# Evolution equation and soft solution for the electron structure function

The electron structure function $D(x,Q^2)$ is the probability density for an electron to retain the fraction $x$ of its momentum after photon emission, when virtualities of the electron up to $Q^2$ are counted. It obeys a linear evolution equation, which Mellin moments reduce to ordinary differential equations. The solution sums the infrared singularities of all orders into an integrable power of $1-x$ and gives the mean radiative energy loss in closed form.

## Conventions and premises

Units have $\hbar=c=1$, the metric is $(+,-,-,-)$, and $\hat a=\gamma^\mu a_\mu$ for a four-vector $a$. The electron mass is $m$, the fine-structure constant is $\alpha$, Euler's constant is $\gamma_E$, and $\psi=\Gamma'/\Gamma$ is the digamma function. In the centre-of-mass frame each beam has the energy $E=\sqrt s/2$, and $L=\ln(s/m^2)$.

For functions or distributions on the interval from 0 to 1, the convolution and the Mellin moments are

$$(f\otimes g)(x)=\int_x^1\frac{dz}{z}\,f(z)\,g(x/z),\qquad f_N=\int_0^1dx\,x^{N-1}f(x).$$

The plus distribution is defined by its action on a smooth function $f$:

$$\int_0^1dz\,\frac{f(z)}{(1-z)_+}=\int_0^1dz\,\frac{f(z)-f(1)}{1-z}.$$

The results hold under four premises.

1. **Process.** An unpolarised electron and positron with $s\gg m^2$ annihilate into a neutral system. The radiation counted is that of the incoming particles. The annihilation amplitude is a smooth function of their momenta, and $\sigma_0$ is the cross section without radiation.
2. **Leading logarithms.** At order $\alpha^n$ the term with $L^n$ is kept. These terms are taken to come from emissions with strongly ordered virtualities, starting at $Q^2=m^2$. Each emission is an independent step, and the two beams radiate independently.
3. **Conserved electron line.** Real and virtual electron pairs are left out. The coupling $\alpha$ is then fixed, and the probabilities of emission and of no emission add up to one in each step.
4. **Final scale.** The scale at which the evolution ends is chosen so that its first-order term reproduces the soft one-photon spectrum of the process.

## Statement

**Evolution equation.** The structure function satisfies

$$\frac{\partial D}{\partial\ln Q^2}=\frac{\alpha}{2\pi}\,P\otimes D,\qquad D(x,m^2)=\delta(1-x),\tag{1}$$

with the splitting function

$$P(z)=\frac{1+z^2}{(1-z)_+}+\frac32\,\delta(1-z).\tag{2}$$

**Final scale.** Premise 4 gives $\ln(Q^2/m^2)=L-1$. At this scale the structure function, written $D(x)$, depends on the single parameter

$$\beta=\frac{2\alpha}{\pi}\left(\ln\frac{s}{m^2}-1\right).\tag{3}$$

**Moments.** For $\operatorname{Re}N>0$,

$$D_N=\exp\left(\frac\beta4P_N\right),\qquad P_N=\frac32-2\gamma_E-\psi(N)-\psi(N+2).\tag{4}$$

**Soft solution.** Define

$$S(x)=C\,\frac\beta2\,(1-x)^{\beta/2-1},\qquad C=\frac{\exp\left[\frac\beta2\left(\frac34-\gamma_E\right)\right]}{\Gamma(1+\beta/2)}.\tag{5}$$

For $x\to1$ at fixed $\beta>0$,

$$D(x)=S(x)\left[1-\left(1-\frac\beta4\right)(1-x)+O\big((1-x)^2\big)\right].\tag{6}$$

**Hard term.** For small $\beta$, over the whole interval,

$$D(x)=S(x)-\frac\beta4(1+x)+\rho(x),\tag{7}$$

where each moment of the remainder $\rho$ is of order $\beta^2$. Equation (6) is an expansion in $1-x$, whereas (7) is an expansion in $\beta$ of the difference $D-S$.

**Mean energy loss.** Averaged with the weight $D(x)$, the energy radiated by one beam particle is

$$\langle\Delta E\rangle=E\left(1-e^{-\beta/3}\right).\tag{8}$$

## Proof

### Step 1. Emission of one collinear photon

The mass is first set to zero. Let $p$ be the electron momentum and $n$ the positron momentum, so that $p^2=n^2=0$ and $2p\cdot n=s$. Decompose the photon momentum as

$$k=(1-z)\,p+k_\perp+\frac ts\,n,\tag{9}$$

where $k_\perp$ is orthogonal to $p$ and $n$, and $k_\perp^2=-k_T^2$. Then $t=2p\cdot k$, and the condition $k^2=0$ gives $k_T^2=(1-z)t$. After the emission the electron has the momentum $q=p-k$ with $q^2=-t$, so $t$ is its virtuality. The collinear limit is $t\to0$ at fixed $z<1$, and in it $q\to zp$.

Write the amplitude without radiation as $M_0=\bar H u$, where $u$ is the electron spinor and $\bar H$ contains the rest of the process. By the Feynman rules, emission from the electron line has, up to a phase, the amplitude

$$M=\frac{\sqrt{4\pi\alpha}}{t}\,\bar H\,\hat q\,\hat\epsilon^*\,u(p).$$

Choose the gauge $n\cdot\epsilon=0$. The sum over the two photon polarisations is then

$$d_{\mu\nu}=-g_{\mu\nu}+\frac{k_\mu n_\nu+k_\nu n_\mu}{k\cdot n}.$$

With $\sum u\bar u=\hat p$ for the electron spins,

$$\sum|M|^2=\frac{4\pi\alpha}{t^2}\,\bar H\,T\,H,\qquad T=\hat q\,\gamma^\mu\hat p\,\gamma^\nu\,\hat q\;d_{\mu\nu}.$$

The inner product of matrices follows from $\gamma^\mu\hat p\gamma_\mu=-2\hat p$ and

$$\hat k\hat p\hat n+\hat n\hat p\hat k=2\left[(k\cdot p)\,\hat n+(p\cdot n)\,\hat k-(k\cdot n)\,\hat p\right].$$

The terms proportional to $\hat p$ cancel, and with $k\cdot n=(1-z)s/2$ one finds

$$\gamma^\mu\hat p\,\gamma^\nu d_{\mu\nu}=\frac{2\hat w}{1-z},\qquad w=k+\frac ts\,n.$$

For the outer factors use $\hat q\hat w\hat q=2(q\cdot w)\hat q-q^2\hat w$. Since $q\cdot k=t/2$ and $q\cdot n=zs/2$, the scalar product is $q\cdot w=(1+z)t/2$. Hence $\hat q\hat w\hat q=t[(1+z)\hat q+\hat w]$, and inserting (9) gives

$$T=\frac{2t}{1-z}\left[(1+z^2)\,\hat p-z\,\hat k_\perp+(1-z)\frac ts\,\hat n\right].\tag{10}$$

The last two terms in the bracket vanish in the collinear limit. An electron of momentum $zp$ has $\sum|M_0|^2=z\,\bar H\hat pH$, so the leading term is

$$\sum|M|^2=\frac{8\pi\alpha}{z\,t}\,\frac{1+z^2}{1-z}\sum|M_0(zp)|^2 .$$

This amplitude grows as $t^{-1/2}$. The other diagrams have no denominator that vanishes in the collinear limit, so their interference with it is at most of order $t^{-1/2}$ and their square is of order one. Neither produces a logarithm on integration over $t$.

By (9), the photon has the energy $\omega=E(1-z+t/s)$ and the longitudinal momentum $k_\parallel=E(1-z-t/s)$. The Jacobian of $(k_\parallel,k_T^2)$ with respect to $(z,t)$ has the magnitude $\omega$. After integration over the azimuth, the photon phase space is therefore

$$\frac{d^3k}{(2\pi)^3\,2\omega}=\frac{\pi\,dk_\parallel\,dk_T^2}{(2\pi)^3\,2\omega}=\frac{dz\,dt}{16\pi^2}.$$

The flux factor $1/(2s)$ equals $z$ times the flux factor $1/(2zs)$ of the reduced collision, which cancels the $1/z$ in the squared amplitude. The spin averages are the same with and without the photon. Thus

$$d\sigma=\sigma_0(zs)\,\frac{\alpha}{2\pi}\,\frac{dt}{t}\,\frac{1+z^2}{1-z}\,dz.\tag{11}$$

The factor multiplying $\sigma_0$ is the probability of the emission. The term $t/s$ in $\omega$ gives no logarithm when integrated with $dt/t$, so under premise 2 the variable $z$ is also the fraction of the energy that the electron retains.

With the mass restored, the denominator of the electron propagator becomes $2p\cdot k=k_T^2/(1-z)+(1-z)m^2$. At fixed $z$ the growth of the integrand therefore stops at $t$ of order $m^2$, while the collinear expansion ends at $t$ of order $s$. The integral of $dt/t$ between these limits is $L$ plus terms that do not grow with $s/m^2$.

### Step 2. Cancellation of the infrared divergence

Consider an interval $d\ln Q^2$ of virtuality and put $\lambda=(\alpha/2\pi)\,d\ln Q^2$. Count a photon as resolved if $1-z>\eta$, where $\eta$ is a small cutoff. By (11), the probability of a resolved emission is

$$\lambda\int_0^{1-\eta}dz\,\frac{1+z^2}{1-z}=\lambda\left(-2\ln\eta-\frac32+2\eta-\frac{\eta^2}{2}\right),$$

which diverges as $\eta\to0$. By premise 3, virtual and unresolved photons together supply the complementary probability, and they leave the electron at $z=1$ as $\eta\to0$. The average of a smooth function $f$ of the retained fraction is then

$$f(1)+\lambda\int_0^{1-\eta}dz\,\frac{1+z^2}{1-z}\,\big[f(z)-f(1)\big].$$

The bracket vanishes at $z=1$, so the limit $\eta\to0$ exists: the real and virtual infrared divergences cancel. To identify the limit, write

$$(1+z^2)\big[f(z)-f(1)\big]=\big[(1+z^2)f(z)-2f(1)\big]+(1-z^2)f(1).$$

After division by $1-z$, the first bracket is the plus prescription applied to $(1+z^2)f(z)$. The second term integrates to $f(1)\int_0^1(1+z)\,dz=\frac32f(1)$. Therefore

$$\int_0^1dz\,\frac{1+z^2}{1-z}\,\big[f(z)-f(1)\big]=\int_0^1dz\,P(z)f(z),\tag{12}$$

with $P$ given by (2). The distribution of the retained fraction in one step is $\delta(1-z)+\lambda P(z)$.

### Step 3. The evolution equation

An electron that enters a step with the fraction $x'$ leaves it with $x=zx'$. By premise 2, $z$ is independent of $x'$, so the density of the product is

$$\int_0^1dz\int_0^1dx'\,\big[\delta(1-z)+\lambda P(z)\big]\,D(x',Q^2)\,\delta(x-zx')=D+\lambda\,P\otimes D.$$

The left side is $D$ at the scale $\ln Q^2+d\ln Q^2$. Subtracting $D$ and dividing by $d\ln Q^2$ gives (1). No emission has taken place at $Q^2=m^2$, which is the initial condition.

In terms of the variable

$$b=\frac\alpha\pi\ln\frac{Q^2}{m^2},$$

equation (1) reads $\partial D/\partial b=\frac12P\otimes D$. Iteration gives

$$D=\delta(1-x)+\frac b2\,P+\frac1{2!}\left(\frac b2\right)^2P\otimes P+\dots,\tag{13}$$

in which the factorials arise from the ordering of the virtualities.

The positron has the same structure function, by charge conjugation. Collinear fractions $x_1$ and $x_2$ leave the squared energy $x_1x_2s$ for the annihilation. Applying (11) at each step on both beams therefore gives

$$\sigma(s)=\int_0^1dx_1\int_0^1dx_2\,D(x_1)\,D(x_2)\,\sigma_0(x_1x_2s).\tag{14}$$

### Step 4. The final scale

Step 1 fixes the final $Q^2$ up to a factor of order one. Premise 4 determines this factor. Keep the mass, and call the beam momenta $p_1$ and $p_2$. For $\omega\to0$ the soft-photon theorem states that the emission amplitude is $M_0$ times

$$\sqrt{4\pi\alpha}\left(\frac{p_1\cdot\epsilon^*}{p_1\cdot k}-\frac{p_2\cdot\epsilon^*}{p_2\cdot k}\right).$$

This factor vanishes when $\epsilon$ is replaced by $k$, so the polarisation sum may be done with $-g_{\mu\nu}$. The number of photons per collision is

$$dn_\gamma=\frac{\alpha}{4\pi^2}\,\omega\,d\omega\,d\Omega\left[\frac{2p_1\cdot p_2}{(p_1\cdot k)(p_2\cdot k)}-\frac{m^2}{(p_1\cdot k)^2}-\frac{m^2}{(p_2\cdot k)^2}\right].$$

Let $v$ be the beam speed and $\mu$ the cosine of the angle between photon and electron. Then $p_{1,2}\cdot k=E\omega(1\mp v\mu)$, $p_1\cdot p_2=E^2(1+v^2)$ and $m^2=E^2(1-v^2)$, so

$$dn_\gamma=\frac{\alpha}{2\pi}\frac{d\omega}{\omega}\int_{-1}^1d\mu\left[\frac{2(1+v^2)}{1-v^2\mu^2}-\frac{1-v^2}{(1-v\mu)^2}-\frac{1-v^2}{(1+v\mu)^2}\right].$$

The integral of $1/(1-v^2\mu^2)$ is $v^{-1}\ln[(1+v)/(1-v)]$, and each of the two mass terms contributes $-2$. Hence

$$dn_\gamma=\frac{2\alpha}{\pi}\left[\frac{1+v^2}{2v}\ln\frac{1+v}{1-v}-1\right]\frac{d\omega}{\omega}.\tag{15}$$

The argument of the logarithm equals $(1+v)^2s/(4m^2)$. For $s\gg m^2$ the speed tends to one, and (15) becomes $dn_\gamma=\beta\,d\omega/\omega$ with $\beta$ as in (3).

The first-order term of (13) behaves as $b/(1-x)$ near $x=1$. With $\omega=(1-x)E$, the two beams together give $2b\,d\omega/\omega$. The two spectra agree if

$$b=\frac\beta2,\qquad\text{that is,}\qquad\ln\frac{Q^2}{m^2}=L-1.$$

The $-1$ thus comes from the mass terms of the soft spectrum and not from the evolution equation. It changes the term of order $\alpha^n$ by terms with fewer than $n$ powers of $L$, so it is compatible with premise 2. Other terms of order $\alpha$ without a factor $L$, such as a constant added to $C$, are not determined by the premises. From here on $b=\beta/2$.

### Step 5. Solution by Mellin moments

The substitution $x=zx'$ factorises the moment of a convolution:

$$(f\otimes g)_N=\int_0^1dz\int_0^1dx'\,(zx')^{N-1}f(z)\,g(x')=f_N\,g_N.$$

The moments of $\delta(1-x)$ equal one. Equation (1) therefore becomes $\partial D_N/\partial b=\frac12P_ND_N$ with $D_N=1$ at $b=0$, and its solution is $D_N=\exp(bP_N/2)$.

From (2) and the definition of the plus distribution,

$$P_N=\frac32+\int_0^1dz\,\frac{z^{N-1}-1}{1-z}+\int_0^1dz\,\frac{z^{N+1}-1}{1-z}.$$

The integral representation of the digamma function,

$$\psi(N)+\gamma_E=\int_0^1dz\,\frac{1-z^{N-1}}{1-z},\qquad\operatorname{Re}N>0,$$

turns the two integrals into $-\psi(N)-\gamma_E$ and $-\psi(N+2)-\gamma_E$. This proves (4).

With $\psi(1)=-\gamma_E$ and $\psi(N+1)=\psi(N)+1/N$, the lowest moments of the kernel are

$$P_1=0,\qquad P_2=-\frac43,\qquad P_3=-\frac{25}{12}.\tag{16}$$

The first gives $D_1=1$, so $D$ stays normalised to one at every scale.

### Step 6. The limit $x\to1$

Put $x=e^{-y}$. The moment becomes a Laplace transform,

$$D_N=\int_0^\infty dy\,e^{-Ny}D(e^{-y}),$$

and $x\to1$ corresponds to $y\to0$. Stirling's expansion $\psi(N)=\ln N-1/(2N)+O(N^{-2})$ holds uniformly for $\operatorname{Re}N\ge1$. The recurrence then gives $\psi(N+2)=\ln N+3/(2N)+O(N^{-2})$, so that

$$P_N=\frac32-2\gamma_E-2\ln N-\frac1N+O(N^{-2}).$$

Exponentiating, with $A=\exp[b(\frac34-\gamma_E)]$,

$$D_N=A\left[N^{-b}-\frac b2\,N^{-b-1}\right]+r_N.\tag{17}$$

The remainder $r_N$ is analytic for $\operatorname{Re}N\ge1$ and obeys $|r_N|\le K|N|^{-b-2}$ there, with a constant $K$ that depends on $b$.

By Euler's integral for the gamma function, $N^{-a}$ is the Laplace transform of $y^{a-1}/\Gamma(a)$ for $a>0$. This inverts the first two terms. For the remainder the inversion integral converges absolutely along any line $\operatorname{Re}N\ge1$. For $y\le1$ choose the line $N=(1+i\tau)/y$ with real $\tau$, on which $|e^{Ny}|=e$. Then

$$\left|\frac1{2\pi i}\int dN\,e^{Ny}r_N\right|\le\frac{eK}{2\pi}\,y^{b+1}\int_{-\infty}^{\infty}\frac{d\tau}{(1+\tau^2)^{1+b/2}}.$$

The last integral is finite, so the remainder contributes $O(y^{b+1})$. Using $\Gamma(1+b)=b\,\Gamma(b)$,

$$D=\frac{A}{\Gamma(1+b)}\,b\,y^{b-1}\left[1-\frac y2+O(y^2)\right].$$

The prefactor $A/\Gamma(1+b)$ is the constant $C$ of (5). Finally, $y=(1-x)+\frac12(1-x)^2+\dots$ gives

$$y^{b-1}=(1-x)^{b-1}\left[1+\frac{b-1}{2}(1-x)+O\big((1-x)^2\big)\right].$$

The two corrections linear in $1-x$ add up to $\frac12(b-1)-\frac12=-(1-b/2)$. With $b=\beta/2$ this proves (5) and (6).

Integration of (6) gives the probability that the electron loses less than a small fraction $\xi$ of its energy:

$$W(\xi)=\int_{1-\xi}^1dx\,D(x)=C\,\xi^{\,b}\left[1-\frac{b\,(1-b/2)}{1+b}\,\xi+O(\xi^2)\right].\tag{18}$$

Expanding $\xi^b$ in powers of $b$ produces the terms $(b\ln\xi)^n/n!$, each of which diverges as $\xi\to0$ for $n\ge1$. Their sum tends to zero. The probability of losing no energy at all therefore vanishes, and the delta function of the initial condition has been replaced by an integrable power.

### Step 7. The hard term

Euler's beta integral gives the moments of the soft solution:

$$S_N=C\,b\,\frac{\Gamma(N)\,\Gamma(b)}{\Gamma(N+b)}=A\,\frac{\Gamma(N)}{\Gamma(N+b)}.$$

At fixed $N$, expand this and (4) to first order in $b$:

$$S_N=1+b\left[\frac34-\gamma_E-\psi(N)\right]+O(b^2),$$

$$D_N=1+b\left[\frac34-\gamma_E-\frac{\psi(N)+\psi(N+2)}{2}\right]+O(b^2).$$

The constants cancel in the difference, and the recurrence for $\psi$ leaves

$$D_N-S_N=-\frac b2\left(\frac1N+\frac1{N+1}\right)+O(b^2).$$

The sum in parentheses is the moment of $1+x$. Since $b/2=\beta/4$, this proves (7). The added term is the non-singular part of the kernel, as the decomposition $(1+x^2)/(1-x)=2/(1-x)-(1+x)$ shows.

The two expansions agree where they overlap. By (6), the difference $D-S$ near $x=1$ is $-Cb(1-b/2)(1-x)^b$. To first order in $b$ this is $-b$, the value of $-\frac\beta4(1+x)$ at $x=1$. At fixed $b$, however, $(1-x)^b$ tends to zero as $x\to1$. The term $-\frac\beta4(1+x)$ is therefore the first-order correction in $\beta$, and not the next term of the expansion about the endpoint.

### Step 8. Mean and variance of the energy loss

A particle with the fraction $x$ has lost the energy $\Delta E=(1-x)E$. Averages are taken here with the weight $D(x)$ alone. By (14), they equal averages over annihilation events if $\sigma_0$ is independent of energy; otherwise events carry the further weight $\sigma_0(x_1x_2s)$.

From (4) and (16),

$$\langle x\rangle=D_2=e^{-\beta/3},\qquad\langle x^2\rangle=D_3=e^{-25\beta/48}.$$

The first relation proves (8). Together they give the standard deviation of the loss,

$$\sigma_E=E\sqrt{e^{-25\beta/48}-e^{-2\beta/3}}.\tag{19}$$

The mean can also be calculated from (7) with $\rho$ dropped. The soft term gives $Cb\int_0^1(1-x)^b\,dx$ and the hard term gives $-\frac b2\int_0^1(1-x^2)\,dx$, so

$$\frac{\langle\Delta E\rangle_{\rm soft+hard}}{E}=\frac{Cb}{1+b}-\frac b3.\tag{20}$$

Because $\ln\Gamma(1+b)=-\gamma_Eb+O(b^2)$, the constant is $C=1+\frac34b+O(b^2)$. The right side of (20) is then $\frac23b-\frac14b^2+O(b^3)$, while (8) gives $\frac23b-\frac29b^2+O(b^3)$. The remainder $\rho$ thus contributes $b^2/36+O(b^3)$ to the mean fractional loss.

The soft term alone gives $b$ at first order, which is $3/2$ times the result of (8). The weight $1-x$ cancels the singularity at the endpoint, so the whole interval of $x$ contributes to the mean, and the hard term enters at the same order as the soft one.

The mean fractional loss of Step 8 is plotted against $\beta$, its only parameter, with a vertical line at $\beta$ = 0.1077, the value for the collision energy of 91 GeV used below. The soft term alone rises too steeply from the origin, whereas $\beta/3$ and the sum (20) of soft and hard terms both start with the slope of the moment solution (8). As $\beta$ grows, the first-order result departs upwards from (8), while (20) falls below it and stays closer over the range shown.

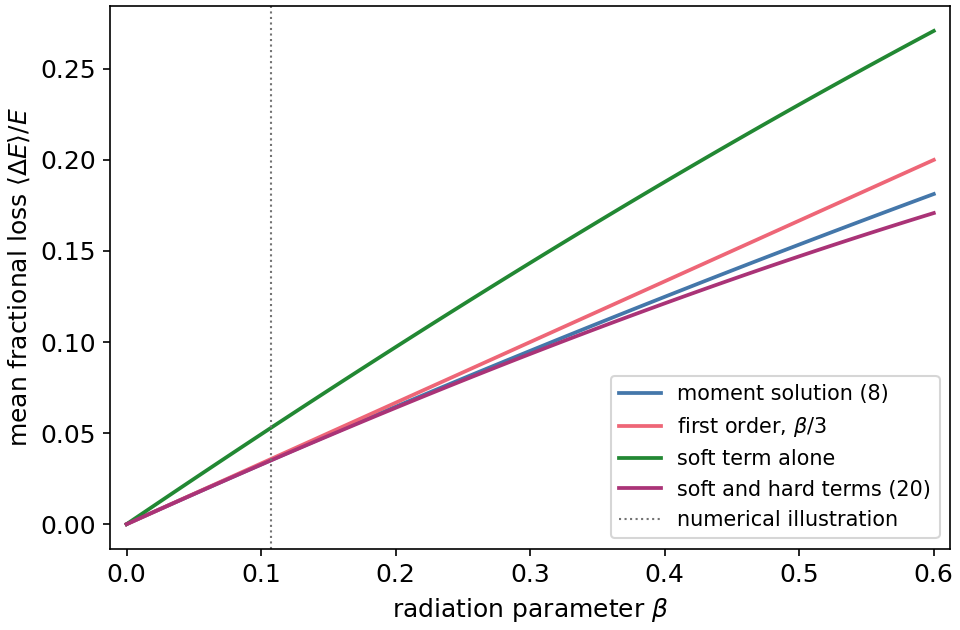

## Numerical illustration: an electron beam at a collision energy of 91 GeV

Take $\sqrt s$ = 91 GeV, so that $E$ = 45.5 GeV. With $m$ = 0.5110 MeV and $1/\alpha$ = 137.036, the logarithm is $L$ = 24.18. Equations (3) and (5) give $\beta$ = 0.1077, $b$ = 0.05384 and $C$ = 1.039. The mean loss per beam, evaluated in four ways, is as follows.

| Evaluation | Formula for the fractional loss | Fractional loss | Loss in GeV |
|---|---|---|---|
| Moment solution (8) | $1-e^{-\beta/3}$ | 0.03526 | 1.604 |
| First order in $\beta$ | $\beta/3$ | 0.03590 | 1.633 |
| Soft term alone | $Cb/(1+b)$ | 0.05307 | 2.415 |
| Soft and hard terms (20) | $Cb/(1+b)-b/3$ | 0.03513 | 1.598 |

The soft term alone exceeds the moment solution by 51 percent. With the hard term included, the result lies 0.38 percent below it. Using $L$ in place of $L-1$ in (8) would give 1.67 GeV, so the choice of scale in premise 4 lowers the mean by 68 MeV.

The standard deviation (19) is 5.52 GeV, which is larger than the mean. For $\xi$ = 0.01, equation (18) gives the probability 0.810 for a loss below 455 MeV. By the leading term of (6), these electrons contribute $ECb\,\xi^{1+b}/(1+b)$ = 19 MeV to the mean. Most of the mean therefore comes from the remaining fraction 0.190 of the electrons.

Under premises 1 to 4, the mean energy loss per beam is **1.60 GeV**, or 3.53 percent of the beam energy.